\paragraph{Beside the symbols: what is held fixed.}
A model $f(p)$ with $n$ parameters is fitted to $m\ge n$ readings $y_k$ of standard deviation $\sigma_k$. The residuals, the objective, the Jacobian and the gradient are
\begin{equation}
r_k=\frac{f_k(p)-y_k}{\sigma_k},\qquad F=\tfrac12\|r\|^2,\qquad J_{kj}=\frac{\partial r_k}{\partial p_j},\qquad g=\nabla F=J^Tr .
\label{eq:def}
\end{equation}
The parameters are made dimensionless beforehand, so that $\|\delta\|^2=\sum_j\delta_j^2$ is defined for a step $\delta$. The damping $\mu$ is then a pure number. Every statement below about a change of $\mu$ refers to one iterate $p$, with $J$ and $r$ fixed, and assumes $g\neq0$ unless it says otherwise.

\paragraph{Beside the step equation: why it has one solution.}
Replace $r(p+\delta)$ by its linear part $r+J\delta$ and charge for the length of the step:
\begin{equation}
Q(\delta)=\tfrac12\|r+J\delta\|^2+\tfrac12\mu\|\delta\|^2,\qquad \mu>0 .
\label{eq:Q}
\end{equation}
Its gradient is $J^T(r+J\delta)+\mu\delta$, and its Hessian is $J^TJ+\mu I$. For any $x\ne0$,
\begin{equation}
x^T(J^TJ+\mu I)x=\|Jx\|^2+\mu\|x\|^2>0 ,
\end{equation}
so the Hessian is positive definite even when $J$ has dependent columns. Hence $Q$ has one minimiser, the Levenberg--Marquardt step $\delta_\mu$, given by
\begin{equation}
(J^TJ+\mu I)\,\delta_\mu=-J^Tr .
\label{eq:lm}
\end{equation}

\paragraph{Beside ``insert the singular value decomposition'': where the identity matrix goes.}
Write $J=USV^T$. Here $U$ is $m\times n$ with orthonormal columns $u_i$, $V$ is $n\times n$ and orthogonal with columns $v_i$, and $S$ is diagonal with entries $s_1\ge\dots\ge s_n\ge0$. Since $U^TU=I$,
\begin{equation}
J^TJ=VS^2V^T .
\end{equation}
Since $V$ is square and orthogonal, $I=VV^T$, and the damping joins the same diagonal form:
\begin{equation}
J^TJ+\mu I=V(S^2+\mu I)V^T .
\label{eq:diag}
\end{equation}
The inverse is $V(S^2+\mu I)^{-1}V^T$. Applied to $-J^Tr=-VSU^Tr$, it gives
\begin{equation}
\delta_\mu=-\sum_{i=1}^{n}\frac{s_i\,b_i}{s_i^2+\mu}\,v_i,\qquad b_i=u_i^Tr .
\label{eq:lmsvd}
\end{equation}

\paragraph{Beside ``compare with Gauss--Newton'': the filter.}
The Gauss--Newton step minimises $\|r+J\delta\|^2$ without a charge for length, so it satisfies $J^TJ\delta=-J^Tr$. In the basis $v_i$ this reads $s_i^2\,(v_i^T\delta)=-s_ib_i$. For $s_i>0$ it fixes
\begin{equation}
v_i^T\delta_{\rm GN}=-\frac{b_i}{s_i} .
\label{eq:gn}
\end{equation}
Dividing the component of \eqref{eq:lmsvd} by this value, where $b_i\neq0$, gives the filter factor:
\begin{equation}
v_i^T\delta_\mu=\varphi_i\,v_i^T\delta_{\rm GN},\qquad \varphi_i=\frac{s_i^2}{s_i^2+\mu} .
\label{eq:filter}
\end{equation}
Where $b_i=0$ both components vanish and the relation still holds. The factor equals $\tfrac12$ at $\mu=s_i^2$, so $\mu$ is to be compared with squared singular values.

\paragraph{Beside the division by $s_i$: the case $s_i=0$.}
If $s_i=0$, the Gauss--Newton equation reads $0=0$ and leaves $v_i^T\delta$ free. Let $\delta_{\rm GN}$ denote the solution of least length, whose free components are zero. The component in \eqref{eq:lmsvd} is zero as well, because its numerator contains $s_i$. Relation \eqref{eq:filter} therefore holds for every $i$.

\paragraph{Beside ``the step gets shorter'': the derivative.}
Let $c_i=v_i^Tg=s_ib_i$ and $w_i=1/(s_i^2+\mu)$. The components of the step are $-c_iw_i$. Define
\begin{equation}
A_k=\sum_i c_i^2w_i^k,\qquad \frac{dA_k}{d\mu}=-k\,A_{k+1},
\label{eq:A}
\end{equation}
where the derivative follows from $dw_i/d\mu=-w_i^2$. The squared length is $\|\delta_\mu\|^2=A_2$, hence
\begin{equation}
\frac{d\|\delta_\mu\|^2}{d\mu}=-2\sum_i\frac{c_i^2}{(s_i^2+\mu)^3}<0 .
\label{eq:length}
\end{equation}
The inequality is strict because $g\ne0$ makes at least one $c_i$ nonzero.

\paragraph{Beside ``the two limits'': what converges.}
As $\mu\to0^+$, $\varphi_i\to1$ for each $s_i>0$, and the components with $s_i=0$ stay zero. Thus $\delta_\mu\to\delta_{\rm GN}$, the solution of least length. As $\mu\to\infty$ the step itself tends to zero, so its direction has to be read from a rescaled vector:
\begin{equation}
\lim_{\mu\to\infty}\mu\,\delta_\mu=-\sum_i c_iv_i=-g,\qquad
\lim_{\mu\to\infty}\frac{\delta_\mu}{\|\delta_\mu\|}=-\frac{g}{\|g\|} .
\label{eq:limit}
\end{equation}
The second limit follows by dividing $\mu\delta_\mu$ by its own length.

\paragraph{Beside ``turns to steepest descent'': the turn has no reversals.}
The limit alone would allow the direction to swing back and forth. Let $\theta$ be the angle between $\delta_\mu$ and $-g$. From the components,
\begin{equation}
\cos\theta=\frac{-g^T\delta_\mu}{\|g\|\,\|\delta_\mu\|}=\frac{A_1}{\|g\|\sqrt{A_2}}>0 .
\label{eq:cos}
\end{equation}
Differentiating the logarithm with \eqref{eq:A} gives
\begin{equation}
\frac{d\ln\cos\theta}{d\mu}=-\frac{A_2}{A_1}+\frac{A_3}{A_2}=\frac{A_1A_3-A_2^2}{A_1A_2} .
\end{equation}
Write the numerator as a double sum and average it with the same sum after exchanging $i$ and $j$:
\begin{equation}
A_1A_3-A_2^2=\tfrac12\sum_{i,j}c_i^2c_j^2\,w_iw_j\,(w_i-w_j)^2\ \ge 0 .
\label{eq:turn}
\end{equation}
So $\theta$ never increases with $\mu$. It is constant if all components with $c_i\neq0$ share one singular value; the step is then parallel to $-g$ at every $\mu$. Otherwise $\theta$ falls strictly. The sign in \eqref{eq:cos} also shows that $g^T\delta_\mu<0$: each damped step points downhill.

\paragraph{Beside ``a shorter step'': what the length buys.}
Let $\delta$ be any step with $\|\delta\|\le\|\delta_\mu\|$. Since $Q(\delta)\ge Q(\delta_\mu)$,
\begin{equation}
\|r+J\delta\|^2\ \ge\ \|r+J\delta_\mu\|^2+\mu\left(\|\delta_\mu\|^2-\|\delta\|^2\right)\ \ge\ \|r+J\delta_\mu\|^2 .
\end{equation}
No step of equal or smaller length gives a lower linearised misfit. To find that misfit, split $r=r_\perp+\sum_ib_iu_i$ with $r_\perp$ orthogonal to all $u_i$. Since $J\delta_\mu=-\sum_i\varphi_ib_iu_i$,
\begin{equation}
\|r+J\delta_\mu\|^2=\|r_\perp\|^2+\sum_i(1-\varphi_i)^2b_i^2 .
\label{eq:misfit}
\end{equation}

\paragraph{Beside ``damping suppresses weak directions'': it delays them.}
By \eqref{eq:lm}, $\delta_\mu=0$ if and only if $g=0$. The stationary points of the fit are therefore independent of $\mu$. To see the delay, keep $J$ and $\mu$ fixed in the linearised problem and let $x_k$ be the total displacement after $k$ steps, with $x_0=0$. The remaining Gauss--Newton displacement is $\delta_{\rm GN}-x_k$, and the next step covers the fraction $\varphi_i$ of its component $i$. The remainder is multiplied by $1-\varphi_i$ each time, so
\begin{equation}
v_i^Tx_k=\left[1-(1-\varphi_i)^k\right]v_i^T\delta_{\rm GN} .
\label{eq:repeat}
\end{equation}
For $s_i>0$ the bracket tends to 1 as $k\to\infty$.

\paragraph{Beside ``$\mu I$ or $\mu D^2$'': whose steepest descent.}
Let $D$ be diagonal with positive entries, and let the damping be $\mu D^2$. Put $z=D\delta$ and $\tilde J=JD^{-1}$. Multiplying $(J^TJ+\mu D^2)\delta=-J^Tr$ from the left by $D^{-1}$ gives
\begin{equation}
(\tilde J^T\tilde J+\mu I)\,z=-\tilde J^Tr .
\label{eq:scale}
\end{equation}
All results carry over with the singular values and vectors of $\tilde J$. The length that falls is $\|D\delta\|$. The limiting direction is that of $z=-D^{-1}g$, which is $\delta\propto-D^{-2}g$ in the original parameters. A change of parameter units thus changes the filter unless $D$ changes with it.

\paragraph{Beside ``read the uncertainty from the inverse matrix'': which matrix.}
Assume independent errors with the stated $\sigma_k$, a model linear in $p$, and $s_n>0$. Let $r_*$ be the residual at the true parameters; its covariance is $I$. The undamped estimate has error $-(J^TJ)^{-1}J^Tr_*$ and therefore covariance
\begin{equation}
C=(J^TJ)^{-1}J^TJ(J^TJ)^{-1}=(J^TJ)^{-1}=\sum_i\frac{v_iv_i^T}{s_i^2} .
\label{eq:cov}
\end{equation}
The matrix inverted for the step is a different one:
\begin{equation}
C_\mu=(J^TJ+\mu I)^{-1}=\sum_i\varphi_i\,\frac{v_iv_i^T}{s_i^2} .
\label{eq:covmu}
\end{equation}
Every $\varphi_i$ is below 1 for $\mu>0$, so the diagonal of $C_\mu$ understates each parameter variance. The covariance of the estimate is computed with $\mu=0$.

\paragraph{Beside the oscillator fit: one step in numbers.}
Take a flat, isotropic, opaque film in air as a model of a TiN layer. Its optical parameters and noise are assumed, and the results belong to this model. Fields vary as $e^{-i\omega t}$. At angle of incidence $\vartheta$, with $\kappa=\sqrt{\varepsilon-\sin^2\vartheta}$, the Fresnel coefficients are
\begin{equation}
r_p=\frac{\varepsilon\cos\vartheta-\kappa}{\varepsilon\cos\vartheta+\kappa},\qquad
r_s=\frac{\cos\vartheta-\kappa}{\cos\vartheta+\kappa} .
\end{equation}
For $\rho=r_p/r_s$ they give $(1-\rho)/(1+\rho)=\kappa\cos\vartheta/\sin^2\vartheta$. Squaring and solving for $\varepsilon$ turns the ellipsometric ratio into a dielectric function:
\begin{equation}
\varepsilon=\sin^2\vartheta\left[1+\tan^2\vartheta\left(\frac{1-\rho}{1+\rho}\right)^2\right] .
\label{eq:pseudo}
\end{equation}
The model fitted to it has a constant, a Lorentz term and a Drude term. With photon energy $E$ and $q=E_p/(1\ \mathrm{eV})$,
\begin{equation}
\varepsilon(E)=\varepsilon_\infty+\frac{f\,E_0^2}{E_0^2-E^2-i\gamma E}-\frac{q^2\,(1\ \mathrm{eV})^2}{E^2+i\Gamma E} .
\label{eq:osc}
\end{equation}
The fitted parameters are $p=(\varepsilon_\infty,f,q)$, with $D=I$. Held fixed at assumed values are $E_0=$ 6.0 eV, $\gamma=$ 1.5 eV and $\Gamma=$ 0.6 eV. The real and imaginary parts at nine equally spaced energies from 1.0 to 3 eV form 18 readings, each with an assumed, independent standard deviation of 0.1.

The made-up, noise-free spectrum follows \eqref{eq:osc} with the assumed values $\varepsilon_\infty=$ 4.6, $f=$ 1.5, $q=$ 7.3. The fit starts at 4.0, 2.0, 7.0. In this model a change of $q$ alters $\varepsilon$ in proportion to the change of $q^2$, so the residual is a combination of the columns of $J$ and $r_\perp=0$. With subscripts T for the spectrum and S for the start, the Gauss--Newton step follows in closed form:
\begin{equation}
\delta_{\rm GN}=\left(\varepsilon_{\infty,T}-\varepsilon_{\infty,S},\ \ f_T-f_S,\ \ \frac{q_T^2-q_S^2}{2q_S}\right) .
\end{equation}
Choose $\mu=s_2s_3$, here 74.6. Then $\varphi_2=s_2/(s_2+s_3)$ and $\varphi_3=s_3/(s_2+s_3)$, so the damping separates the two weaker directions.

\begin{center}
\begin{tabular}{ccccc}
$i$ & $s_i$ & $\varphi_i$ & $|v_i^T\delta_{\rm GN}|$ & $|v_i^T\delta_\mu|$\\
\hline
1 & 174 & 0.9975 & 0.2914 & 0.2907\\
2 & 31.2 & 0.9288 & 0.0412 & 0.0382\\
3 & 2.39 & 0.0712 & 0.7857 & 0.0560
\end{tabular}
\end{center}

The squared entries of $v_3$ are 0.610 for $\varepsilon_\infty$, 0.390 for $f$ and 0 for $q$. The first two entries have opposite signs: this direction trades the constant against the Lorentz strength. In the order $(\varepsilon_\infty,f,q)$ the steps are
\begin{center}
\begin{tabular}{lccc}
Gauss--Newton & 0.600 & -0.500 & 0.306\\
damped & 0.028 & -0.047 & 0.293
\end{tabular}
\end{center}
Damping shortens the step from 0.839 to 0.298 and reduces its angle to $-g$ from 69.6 to 13.0 degrees. By \eqref{eq:misfit}, the fraction of $\|r\|^2$ left in the linearised problem is 0.12\,\%. By \eqref{eq:repeat}, ten steps with fixed $J$ and $\mu$ would cover 52.2\,\% of the weakest component.

As $\mu$ grows, the step shortens in two stages: around $\mu=s_3^2$ it also makes most of its turn towards $-g$, while around $\mu=s_1^2$ its direction hardly changes. The curves give the length relative to the Gauss--Newton step and $\cos\theta$, with $J$ and $r$ held fixed at the starting parameters. The chosen $\mu=$ 74.6 lies between the two stages.

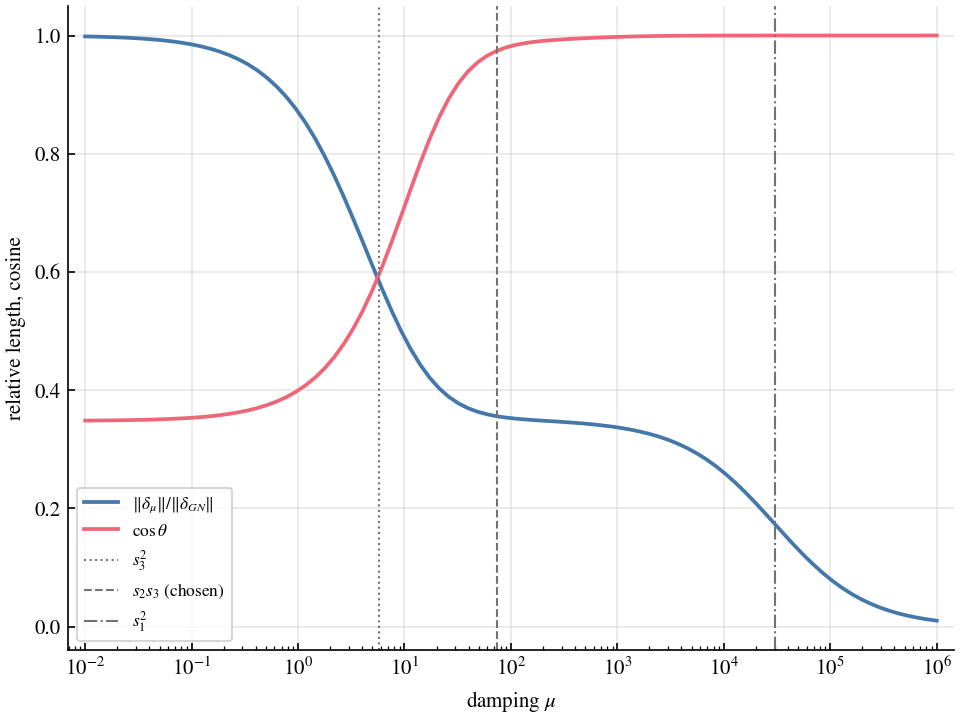

At the starting Jacobian, \eqref{eq:cov} gives a standard uncertainty of 0.262 for $f$. The damped matrix \eqref{eq:covmu} would report 0.074, a reduction produced by $\mu$ and by no additional reading.